# Critical strength of orthogonality penalties

## Statement

Let $H$ be a Hermitian Hamiltonian restricted to one symmetry sector, where it has a discrete spectrum $E_0<E_1<E_2\le\dots$ and orthonormal eigenstates $\Psi_n$. The gap is $\Delta=E_1-E_0$. Trial states are normalised, range over the whole sector and count as equal if they differ by a phase. The energy $E[\Psi]=\langle\Psi|H|\Psi\rangle$ and the overlaps, which variational Monte Carlo estimates by sampling, are taken without statistical error. The penalty strength $\lambda$ is positive.

**1. Frozen ground state.** The functional

$$F[\Psi]=E[\Psi]+\lambda\,|\langle\Psi|\Psi_0\rangle|^2$$

has $\Psi_1$ as its unique minimiser if and only if $\lambda>\Delta$.

**2. Simultaneous optimisation.** With weights $w_0>w_1>0$ and $S_{ab}=\langle\Psi_a|\Psi_b\rangle$, the functional

$$O[\Psi_a,\Psi_b]=w_0E[\Psi_a]+w_1E[\Psi_b]+\lambda\,|S_{ab}|^2$$

has the pair $(\Psi_0,\Psi_1)$ as its unique minimiser if and only if

$$\lambda\ge\lambda_c=\Delta\,\frac{w_0w_1}{w_0-w_1}.$$

With $\Psi_a$ optimised, an admixture of $\Psi_0$ to $\Psi_b=\Psi_1$ raises $O$ in second order of its amplitude for $\lambda>\lambda_c$, and in fourth order at $\lambda=\lambda_c$.

**3. Equal weights.** The threshold $\lambda_c$ diverges as $w_0\to w_1$. At $w_0=w_1$ no finite $\lambda$ makes $(\Psi_0,\Psi_1)$ a minimiser.

These statements are proved first for a two-state model and then for general $H$.

## Two-state model of stretched H₂

Take two orthonormal orbitals $A$ and $B$, one on each atom, axially symmetric about the bond and exchanged by inversion. Each electron has zero on-site energy and a hopping matrix element $-t$ between them. Two electrons in the same orbital cost an energy $U$, and there is no other interaction. Both $t$ and $U$ are positive.

The four two-electron spatial products contain two ${}^1\Sigma_g^+$ functions, one covalent and one ionic:

$$C=\frac{AB+BA}{\sqrt2},\qquad I=\frac{AA+BB}{\sqrt2}.$$

The other combinations, the ungerade singlet $(AA-BB)/\sqrt2$ at energy $U$ and the triplet $(AB-BA)/\sqrt2$ at energy zero, lie outside the sector. In the basis $(C,I)$,

$$H=\begin{pmatrix}0&-2t\\-2t&U\end{pmatrix},\qquad E_{0,1}=\frac{U\mp\Delta}{2},\qquad \Delta=\sqrt{U^2+16t^2}.$$

The eigenstates are

$$\Psi_0=\cos\theta\,C+\sin\theta\,I,\qquad \Psi_1=-\sin\theta\,C+\cos\theta\,I,$$

with $\tan2\theta=4t/U$ and $0<\theta<\pi/4$. Every trial state has the form

$$\sqrt p\,\Psi_0+e^{i\varphi}\sqrt{1-p}\,\Psi_1,\qquad 0\le p\le1,$$

where $p$ is its ground-state weight. Its energy is $E_1-p\Delta$.

## Frozen ground state in the model

The penalty equals $\lambda p$, so

$$F=E_1+(\lambda-\Delta)\,p.$$

For $\lambda>\Delta$ the minimum is at $p=0$, the state $\Psi_1$. For $\lambda<\Delta$ it is at $p=1$, the state $\Psi_0$. At $\lambda=\Delta$ all trial states give the same value. This proves statement 1 in the model.

## Simultaneous optimisation in the model

Let $w_0\ge w_1>0$, let $p$ be the ground-state weight of $\Psi_b$, and write $O_*=w_0E_0+w_1E_1$ for the value at the eigenstate pair. At fixed $\Psi_b$ the best $\Psi_a$ is the lowest eigenvector of

$$M=w_0(H-E_0)+\lambda\,|\Psi_b\rangle\langle\Psi_b|.$$

This $2\times2$ matrix has trace $T=w_0\Delta+\lambda$ and determinant $w_0\Delta\lambda p$. Its lower eigenvalue is

$$\mu(p)=\frac{T-R}{2},\qquad R=\sqrt{T^2-4w_0\Delta\lambda p}.$$

What remains is to minimise a function of one variable,

$$g(p)=\min_{\Psi_a}O-O_*=\mu(p)-w_1\Delta\,p,$$

whose derivatives are

$$g'(p)=\frac{w_0\Delta\lambda}{R}-w_1\Delta,\qquad g''(p)=\frac{2(w_0\Delta\lambda)^2}{R^3}>0.$$

Since $g$ is strictly convex, it has a single minimum on $0\le p\le1$. The slopes at the two ends decide between three regimes.

**Eigenstate regime.** The slope at $p=0$ is

$$g'(0)=-\frac{D\,\Delta}{T},\qquad D=w_0w_1\Delta-(w_0-w_1)\lambda.$$

The minimum lies at $p=0$ if and only if $D\le0$, which for $w_0>w_1$ means $\lambda\ge\lambda_c$. There $\Psi_b=\Psi_1$, and $M=\mathrm{diag}(0,T)$ in the basis $(\Psi_0,\Psi_1)$, so $\Psi_a=\Psi_0$. For $\lambda>\lambda_c$, $g$ starts linearly in $p$, which is the square of the admixed amplitude. At $\lambda=\lambda_c$ the slope vanishes and the leading term is $(w_1\Delta)^2p^2/T$. This proves statement 2 in the model.

**Collapsed regime.** The minimum lies at $p=1$ if $g'(1)\le0$, that is, if $w_0\lambda\le w_1|w_0\Delta-\lambda|$. Because $w_0\ge w_1$, this has no solution with $\lambda\ge w_0\Delta$, and it reduces to

$$\lambda\le\lambda_-=\Delta\,\frac{w_0w_1}{w_0+w_1}.$$

Then $M=\mathrm{diag}(\lambda,w_0\Delta)$ with $\lambda<w_0\Delta$. Both trial states equal $\Psi_0$, and $O_{\min}-O_*=\lambda-w_1\Delta$.

**Mixed regime.** For $\lambda>\lambda_-$ and $D>0$, the condition $g'=0$ gives $R=w_0\lambda/w_1$, and hence

$$p=\frac{D\,[w_0w_1\Delta+(w_0+w_1)\lambda]}{4w_0w_1^2\Delta\lambda},\qquad O_{\min}-O_*=-\frac{D^2}{4w_0w_1\lambda}.$$

Let $q=|\langle\Psi_1|\Psi_a\rangle|^2$, so that $E[\Psi_a]=E_0+q\Delta$. The eigenvalue $\mu$ is nondegenerate, since $R>0$. The Hellmann–Feynman theorem, applied to $M$ at fixed $p$, gives $w_0q=\partial\mu/\partial\Delta$ and $|S_{ab}|^2=\partial\mu/\partial\lambda$. At the minimum these become

$$q=\frac{D\,[(w_0+w_1)\lambda-w_0w_1\Delta]}{4w_0^2w_1\Delta\lambda},\qquad |S_{ab}|^2=\frac{D\,[w_0w_1\Delta+(w_0-w_1)\lambda]}{4w_0w_1\lambda^2}.$$

For $w_0>w_1$, the quantities $p$, $q$ and $|S_{ab}|^2$ all vanish continuously as $\lambda$ rises to $\lambda_c$, and the ratio $p/|S_{ab}|^2$ tends to $w_0^2/(w_0-w_1)^2$. Near the threshold the squared overlap therefore understates the ground-state weight in $\Psi_b$.

**Equal weights.** For $w_0=w_1=w$, $D=w^2\Delta$ is positive at every $\lambda$, which proves statement 3 in the model. For $\lambda>w\Delta/2$ the mixed solution gives

$$|S_{ab}|=\frac{w\Delta}{2\lambda},\qquad E[\Psi_a]=E[\Psi_b]=\frac{E_0+E_1}{2}-\frac{w\Delta^2}{4\lambda}.$$

As $\lambda\to\infty$ the two states become orthogonal, but each tends to an equal mixture of $\Psi_0$ and $\Psi_1$.

## Numbers

Assume the model parameters $t$ = 1 eV and $U$ = 10 eV. The model then has $E_0$ = -0.39 eV and $E_1$ = 10.39 eV, and its ground state has the ionic weight $\sin^2\theta$ = 0.0358. The frozen-state threshold is $\Delta$ = 10.77 eV.

For $w_0$ = 0.6 and $w_1$ = 0.4, the regime boundaries are $\lambda_-$ = 2.58 eV and $\lambda_c$ = 12.92 eV. The minimisers have the following properties.

| $\lambda$ (eV) | Regime | $E[\Psi_a]$ (eV) | $E[\Psi_b]$ (eV) | $\lvert S_{ab}\rvert^2$ | $O_{\min}-O_*$ (eV) |
|---|---|---|---|---|---|
| 2 | collapsed | -0.39 | -0.39 | 1 | −2.31 |
| 4 | mixed | 0.71 | 2.73 | 0.393 | −0.830 |
| 8 | mixed | 0.77 | 6.99 | 0.0671 | −0.126 |
| 12 | mixed | -0.13 | 9.80 | 0.00667 | −0.00297 |
| 16 | eigenstates | -0.39 | 10.39 | 0 | 0 |

At $\lambda$ = 12 eV the squared overlap is 0.00667, while $\Psi_b$ has the ground-state weight 0.0543 and lies 0.59 eV below $E_1$. With equal weights $w$ = 0.5 and $\lambda$ = 16 eV, both states have the energy 4.09 eV, and $|S_{ab}|$ = 0.168.

The squared overlap stays below the ground-state weight $p$ of $\Psi_b$ throughout the mixed regime, as both fall from 1 at $\lambda_-$ to 0 at $\lambda_c$. The figure shows them against $\lambda$ for $w_0$ = 0.6, $w_1$ = 0.4 and $\Delta$ = 10.77 eV, together with the excited-state weight $q$ of $\Psi_a$. This weight is nonzero only between the two boundaries, where $\Psi_a$ reduces the overlap by moving away from $\Psi_0$.

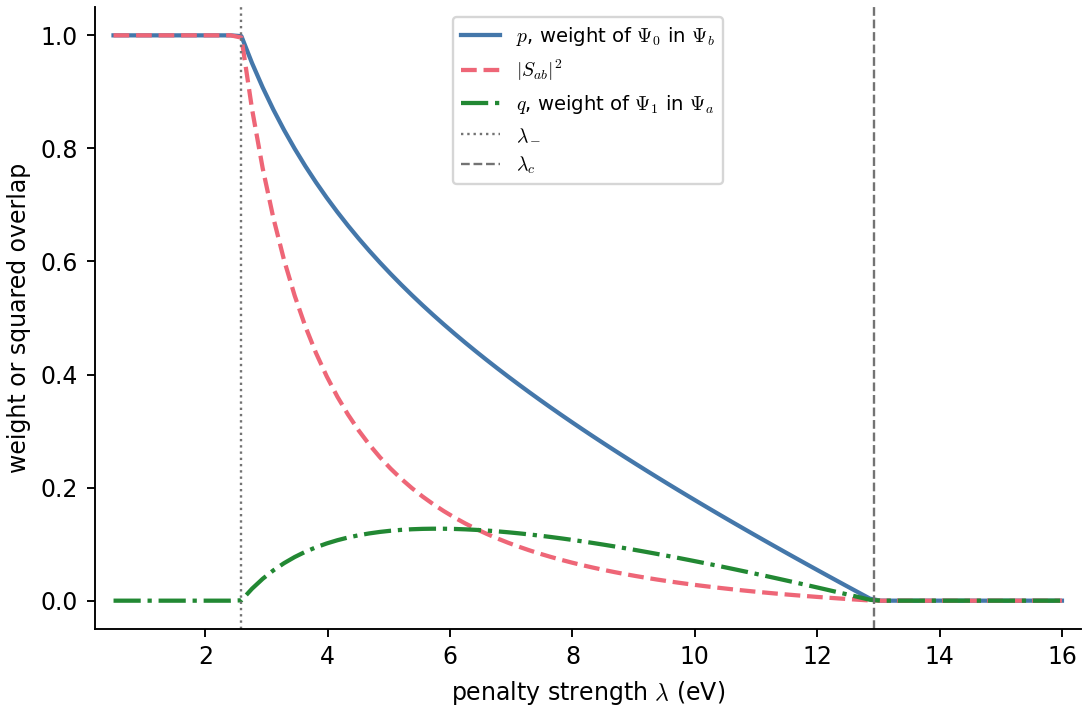

## Comparison with the general case

For general $H$, $F$ is the expectation value of $H+\lambda|\Psi_0\rangle\langle\Psi_0|$, whose eigenvalues are $E_0+\lambda,E_1,E_2,\dots$ The state $\Psi_1$ is its nondegenerate ground state if and only if $E_0+\lambda>E_1$. This is statement 1.

For $O$, lower every excited level to $E_1$ by defining

$$\tilde H=E_0+\Delta\,\bigl(1-|\Psi_0\rangle\langle\Psi_0|\bigr).$$

The difference $H-\tilde H$ vanishes on the plane of $\Psi_0$ and $\Psi_1$ and is positive on its orthogonal complement. Replacing $H$ by $\tilde H$ therefore cannot raise $O$.

Write $\Psi_b=\sqrt p\,\Psi_0+\sqrt{1-p}\,\chi$, with $\chi$ normalised and orthogonal to $\Psi_0$. Built with $\tilde H$, the operator $M$ acts on the plane of $\Psi_0$ and $\chi$ as the $2\times2$ matrix of the model, and as the constant $w_0\Delta$ on the complement of that plane. Since $R\ge|w_0\Delta-\lambda|$, we have $\mu\le w_0\Delta$, so $\mu(p)$ is still the lowest eigenvalue. With $\langle\Psi_b|\tilde H|\Psi_b\rangle=E_1-p\Delta$ it follows that

$$O-O_*\ge g(p).$$

States in the plane of $\Psi_0$ and $\Psi_1$ attain this bound for every $p$. A component of either trial state outside that plane makes the inequality strict, because both weights are positive. Every minimiser thus lies in the plane, and statements 2 and 3, together with the formulas of all three regimes, hold for general $H$ with its own gap $\Delta$.

The two thresholds are related through the penalty per unit weight of $\Psi_b$:

$$\frac{\lambda_c}{w_1}=\Delta\,\frac{w_0}{w_0-w_1}>\Delta.$$

The excess over $\Delta$ arises because $\Psi_a$ can reduce the overlap by moving away from $\Psi_0$. For $w_0\to\infty$ at fixed $w_1$ and $\lambda$, $\Psi_a$ is held at $\Psi_0$, and $\lambda_c/w_1$ tends to the frozen-state threshold $\Delta$.